# Appendix: Self-discharge of a double-layer capacitor, from three leak laws to a micro-short

**Conventions.** The cell has two identical porous electrodes, each with a constant double-layer capacitance $C_e$. Their potentials against the electrolyte are $\phi_1$ (positive electrode) and $\phi_2$ (negative electrode), and both equal $\phi_z$ when the cell is uncharged. The cell voltage is $V=\phi_1-\phi_2$. At $t=0$ the charger is disconnected at $V=V_0$, and no external current flows afterwards. Each electrode is at a uniform potential, so no charge is redistributed inside its pores, and ohmic drops in the electrodes and the electrolyte are set to zero. All leak currents are counted positive when they discharge the cell.

## Problem 1. Which capacitance does a leak discharge?

An electronic short carries a current $i_s$ from the positive to the negative electrode. In addition, an oxidation at the positive electrode carries $i_1$ and a reduction at the negative electrode carries $i_2$. Find $dV/dt$ for (a) a short alone, (b) equal reaction currents at both electrodes, (c) a reaction at the positive electrode alone.

**Solution.** The oxidation delivers electrons to the positive electrode, and so does the short. Both lower its positive charge:

$$C_e\frac{d\phi_1}{dt}=-(i_s+i_1).$$

The reduction and the short both take electrons from the negative electrode, whose potential rises:

$$C_e\frac{d\phi_2}{dt}=+(i_s+i_2).$$

Subtraction gives

$$\frac{dV}{dt}=-\frac{2i_s+i_1+i_2}{C_e}.$$

The two electrodes in series have the cell capacitance $C=C_e/2$. The three cases are therefore

- (a) $C\,dV/dt=-i_s$,
- (b) $C\,dV/dt=-i$ with $i_1=i_2=i$,
- (c) $C_e\,dV/dt=-i_1$.

A one-sided reaction lowers the voltage at half the rate of a short that carries the same current, because it discharges one electrode and leaves the other as it was.

## Problem 2. Ohmic leakage

The two electrodes are joined by a constant resistance $R$. Find $V(t)$ and the total heat released in the resistance.

**Solution.** Ohm's law gives $i_s=V/R$, and case (a) of Problem 1 becomes

$$C\frac{dV}{dt}=-\frac{V}{R}.$$

Separating the variables and integrating from $V_0$ to $V$ gives $\ln(V/V_0)=-t/(RC)$, so

$$\boxed{V=V_0\,e^{-t/\tau},\qquad \tau=RC.}$$

The heat is the time integral of the power $V^2/R$:

$$\int_0^\infty\frac{V_0^2}{R}e^{-2t/\tau}\,dt=\frac{V_0^2}{R}\,\frac{RC}{2}=\frac12CV_0^2.$$

This equals the energy stored at the start. The resistance sets the rate of the release and drops out of its total.

## Problem 3. A faradaic leak with Tafel kinetics

The solvent is oxidised at the positive electrode and reduced at the negative one. Its concentration stays constant and the reverse reactions are left out. Both currents follow Tafel laws with the same parameters:

$$i_1=i_0\,e^{(\phi_1-\phi_z)/b_e},\qquad i_2=i_0\,e^{(\phi_z-\phi_2)/b_e}.$$

Find $V(t)$, and show what becomes of the start voltage at long times.

**Solution.** The electrodes are identical and begin with opposite charges, so $\phi_1-\phi_z=\phi_z-\phi_2=V/2$ at the start. The two currents are then equal, and equal currents preserve this symmetry. With $b=2b_e$ both currents are

$$i=i_0\,e^{V/b}.$$

Here $b$ is the change in cell voltage that changes the current by a factor $e$, and $i_0$ is the Tafel current extrapolated to $V=0$. Case (b) of Problem 1 gives

$$C\frac{dV}{dt}=-i_0\,e^{V/b}\quad\Longrightarrow\quad e^{-V/b}\,dV=-\frac{i_0}{C}\,dt.$$

Integration from $V_0$ to $V$ yields

$$e^{-V/b}=e^{-V_0/b}+\frac{i_0t}{bC}.$$

Taking the logarithm and factoring out the first term gives

$$\boxed{V=V_0-b\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{bC}{i_0}\,e^{-V_0/b}.}$$

The law holds while $V$ stays in the range where the currents have the Tafel form.

For $t\gg t_0$ the term $e^{-V_0/b}$ is small beside $i_0t/(bC)$, and the voltage approaches $b\ln[bC/(i_0t)]$. The start voltage has dropped out of this expression. Each further factor of ten in time then lowers $V$ by $b\ln 10$.

*Numbers for a model cell.* Let each electrode have an assumed capacitance of 100 F, so that $C$ = 50.0 F. The start voltage is 2.6 V. For the leak, $b$ = 0.1 V and $t_0$ = 10⁵ s are assumed. The initial leak current $bC/t_0$ is 50.0 µA. After 10⁶ s the voltage has dropped by 0.240 V.

## Problem 4. An impurity that arrives by diffusion

An impurity of uniform concentration $c_0$ and diffusion coefficient $D$ is dissolved in the electrolyte in front of the positive electrode. Each molecule gives up $z$ electrons as soon as it reaches the electrode face, which is a plane of area $A$. The pores hold no impurity, migration and convection are absent, and the reaction product does not react at the negative electrode. Find $V(t)$ for an electrolyte of unlimited depth. Then find the time beyond which the result cannot hold in a separator of thickness $L$ that is closed on its far side.

**Solution.** With $x$ the distance from the face, the concentration obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=0,\qquad c(x,0)=c_0.$$

Try $c=f(\xi)$ with $\xi=x/(2\sqrt{Dt})$. The left side becomes $-\xi f'/(2t)$ and the right side $f''/(4t)$, so $f''=-2\xi f'$. Hence $f'$ is proportional to $e^{-\xi^2}$, and the boundary values fix

$$c=c_0\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

The gradient at the face is $c_0/\sqrt{\pi Dt}$. Multiplying it by $zFAD$, where $F$ is the Faraday constant, gives the Cottrell current

$$i_1=zFAc_0\sqrt{\frac{D}{\pi t}}.$$

The current diverges at $t=0$, but its integral is finite:

$$\int_0^t i_1\,dt'=2zFAc_0\sqrt{\frac{Dt}{\pi}}.$$

The reaction is one-sided, so case (c) of Problem 1 applies and the charge is divided by $C_e$:

$$\boxed{V=V_0-\frac{2zFAc_0}{C_e}\sqrt{\frac{Dt}{\pi}}.}$$

If the capacitance is quoted per unit of face area, $A$ is absorbed into it.

A separator of thickness $L$ contains the charge equivalent $zFAc_0L$. The square-root law would consume all of it when $2\sqrt{Dt/\pi}=L$, that is at

$$t_x=\frac{\pi L^2}{4D}.$$

Beyond $t_x$ the law would demand more impurity than there is, so it cannot hold. Whatever the course of the reaction, the total drop is bounded by

$$\Delta V_{\max}=\frac{zFAc_0L}{C_e}.$$

*Numbers for the model cell.* Assume $L$ = 25 µm, $A$ = 0.05 m², $D$ = 10⁻⁹ m²/s, $c_0$ = 1 mol/m³ and $z=1$. Then $t_x$ is 0.491 s and $\Delta V_{\max}$ is 1.21 mV. A thin separator thus limits both the duration of the square-root law and the damage the impurity can do.

## Problem 5. Telling the three laws apart

The cell is discharged twice by the same single mechanism, first from $V_a$ and then from a lower voltage $V_b$. For the impurity, the uniform concentration $c_0$ is restored before each run, and the square-root law is taken to hold. Let $r(t)$ be the drop $V_0-V(t)$ in the first run divided by the drop in the second run after the same time. Find $r(t)$ for each law.

**Solution.** *Ohmic.* The drop is $V_0(1-e^{-t/\tau})$, and the bracket is the same in both runs. Hence $r=V_a/V_b$ at all times.

*Diffusion.* The drop does not contain $V_0$. Hence $r=1$ at all times.

*Tafel.* Let $y=t/t_0$ refer to the run from $V_a$. The definition of $t_0$ shows that in the other run $t/t_0=ky$, with $k=e^{-(V_a-V_b)/b}<1$. Therefore

$$r=\frac{\ln(1+y)}{\ln(1+ky)}.$$

For $y\to0$ this tends to $1/k$, and for $y\to\infty$ it tends to 1. To see that it falls all the way, consider

$$h(y)=\frac{(1+y)\ln(1+y)}{y},\qquad h'(y)=\frac{y-\ln(1+y)}{y^2}>0.$$

The derivative $dr/dy$ has the sign of $h(ky)-h(y)$. This is negative because $ky<y$.

| Leak | $r$ at short times | $r$ at long times |
|---|---|---|
| ohmic | $V_a/V_b$ | $V_a/V_b$ |
| Tafel | $e^{(V_a-V_b)/b}$ | falls towards 1 |
| diffusion | 1 | 1 |

A single value of $r$ does not separate the ohmic law from the Tafel law, since the falling Tafel ratio can pass through $V_a/V_b$. Values at two times do separate them, because the ohmic ratio stays constant.

## Problem 6. A short on top of a Tafel leak

A resistance $R$ and the Tafel leak of Problem 3 act together. The resistance is estimated as if the short acted alone, from the apparent time constant $\tau_a=t/\ln(V_0/V)$. Bound the true $\tau=RC$ for $V\ge b$.

**Solution.** Both leaks discharge the two electrodes equally, so the symmetry of Problem 3 survives and the rates add:

$$-\frac{dV}{dt}=\frac{V}{\tau}+\frac{b}{t_0}\,e^{(V-V_0)/b}.$$

The ratio of the first term to the second is

$$\rho(V)=\frac{t_0V}{b\tau}\,e^{(V_0-V)/b},\qquad \frac{d\ln\rho}{dV}=\frac1V-\frac1b.$$

For $V>b$ the derivative is negative, so the share of the short grows as the voltage falls from $V_0$ to $b$. In this range $\rho\ge\rho_0=t_0V_0/(b\tau)$, and the total rate obeys

$$\frac{V}{\tau}\le-\frac{dV}{dt}\le\left(1+\frac1{\rho_0}\right)\frac{V}{\tau}.$$

Dividing by $V$ and integrating gives

$$\frac t\tau\le\ln\frac{V_0}{V}\le\left(1+\frac{b\tau}{t_0V_0}\right)\frac t\tau.$$

The left inequality states $\tau\ge\tau_a$. The right one states $\tau\le\tau_a+\tau_a b\tau/(t_0V_0)$. Solving it for $\tau$ yields

$$\boxed{\tau_a\le\tau\le\frac{\tau_a}{1-b\tau_a/(t_0V_0)}}$$

provided that $b\tau_a<t_0V_0$. The neglected Tafel leak makes the short appear more conductive than it is.

## Problem 7. The suspect cell: which law does it follow?

A carbon fibre is suspected of piercing the separator of the model cell. The cell is charged to two start voltages and left at open circuit. The exercise gives these readings, rounded to 1 mV:

| Time (s) | Run a (V) | Run b (V) |
|---|---|---|
| 0 | 2.6 | 1.3 |
| 600 | 2.353 | 1.176 |
| 2400 | 1.743 | 0.871 |

Decide which of the three laws describes both runs.

**Solution.** The ratio of the drops is 1.99 at the first time and 2.00 at the second. The start voltages have the ratio 2.0.

*Diffusion.* This law requires a ratio of 1 and is ruled out. Independently of the ratio, the impurity of Problem 4 can lower the voltage by no more than 1.21 mV, while run a has lost 247 mV by the first reading.

*Tafel.* The two drops of run a determine both parameters of this law. With $y=t/t_0$ at the first reading, and the second taken at four times that time,

$$\frac{\ln(1+4y)}{\ln(1+y)}=\frac{V_a-V_a(t_2)}{V_a-V_a(t_1)}.$$

The root is $y$ = 0.117, and the first drop then gives $b$ = 2.23 V. With these values the law predicts drops of 0.141 V and 0.518 V for run b. The readings give 0.124 V and 0.429 V. The Tafel law fitted to run a therefore overstates both drops of run b, by more than 10 mV each.

*Ohmic.* The last reading of run a gives

$$\tau_a=\frac{t_2}{\ln[V_a/V_a(t_2)]},$$

which is 6001 s. With this one parameter the exponential law predicts 2.353 V for the other reading of run a, and 1.176 V and 0.8715 V for run b. All three predictions lie within 1 mV of the readings. The cell follows the ohmic law, as a resistive fibre between the electrodes requires.

Time $t$ is the horizontal axis of the plot for run b, which starts from 1.3 V. Both curves keep the parameters found from run a: $\tau_a$ = 6001 s for the ohmic law, and $b$ = 2.23 V with $y$ = 0.117 at the first reading for the Tafel law. The readings lie on the ohmic curve, while the Tafel curve passes below both of them.

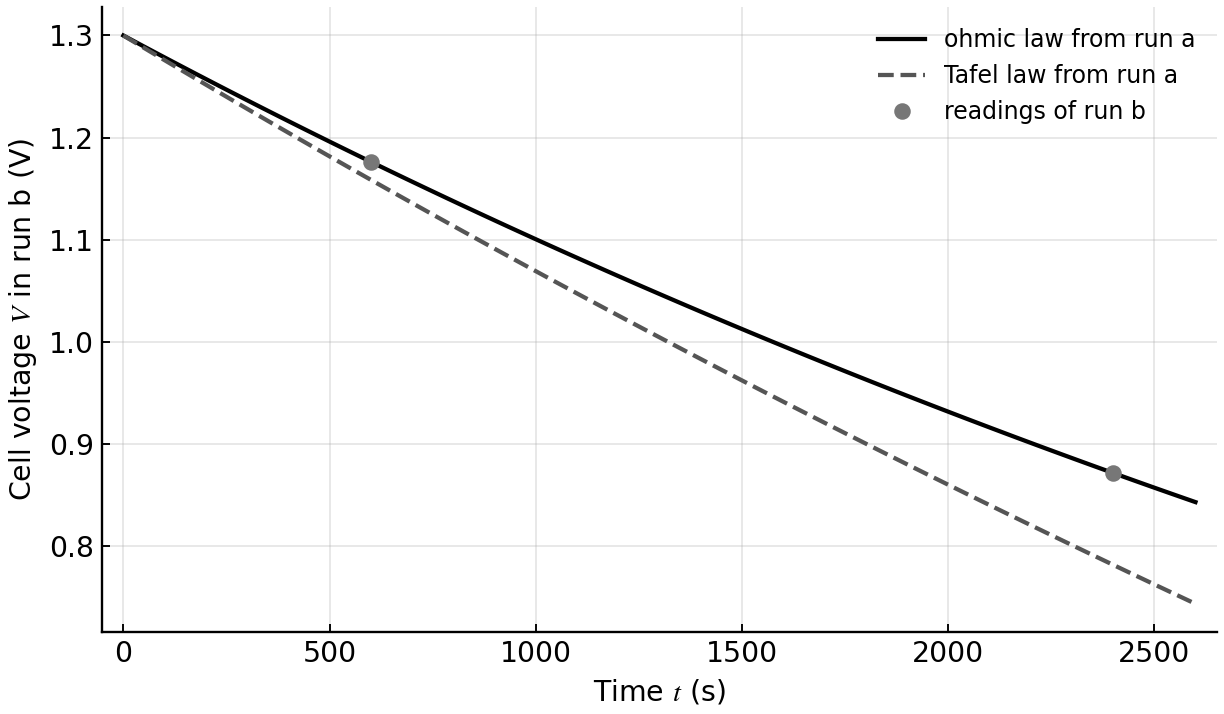

## Problem 8. What the micro-short reveals about itself

Attribute the ohmic leak of Problem 7 to a single fibre that spans the separator. Its assumed diameter is 7 µm and its assumed resistivity is 1.5 × 10⁻⁵ Ω m. Current enters and leaves through its two end contacts, which are ohmic, and none passes through its side. The cell also has the Tafel leak of Problem 3. Find the resistance of the short, the part of it that lies in the contacts, and the effect on the cell.

**Solution.** *Resistance of the short.* Dividing $\tau_a$ by the cell capacitance $C$ gives 120.0 Ω. This is the lower bound from Problem 6. The upper bound, with the Tafel parameters of the model cell, is 120.3 Ω. The background leak therefore shifts the inferred resistance by less than 1%.

*Fibre and contacts.* A fibre of length $L$, diameter $d$ and resistivity $\varrho$ has the resistance

$$R_f=\frac{4\varrho L}{\pi d^2},$$

which is 9.74 Ω. The two contacts together supply the remainder, 110 Ω when the lower bound is used. The same current passes through fibre and contacts, so heat divides between them in proportion to resistance. The fibre receives 8.12 percent of it, and the contacts receive the rest.

*Current and heat.* At the start of run a the short carries $V_a/R$ = 21.7 mA, against 50.0 µA for the Tafel leak. It releases heat at an initial rate of 56.3 mW. If the short alone empties the cell, the total heat is $\frac12CV_a^2$ = 169 J, by Problem 2.

*Loss of voltage.* Under the ohmic law the voltage halves in $\tau_a\ln2$, or 4160 s. In that time a cell with the Tafel leak alone, started from the same voltage, loses 4.08 mV.

*If the contacts improve.* Lower contact resistance shortens the time constant, but the fibre's own resistance remains. In this model one fibre cannot bring the time constant of the short below $R_fC$ = 487 s. The contacts thus set the present rate of self-discharge, and the fibre sets its upper limit.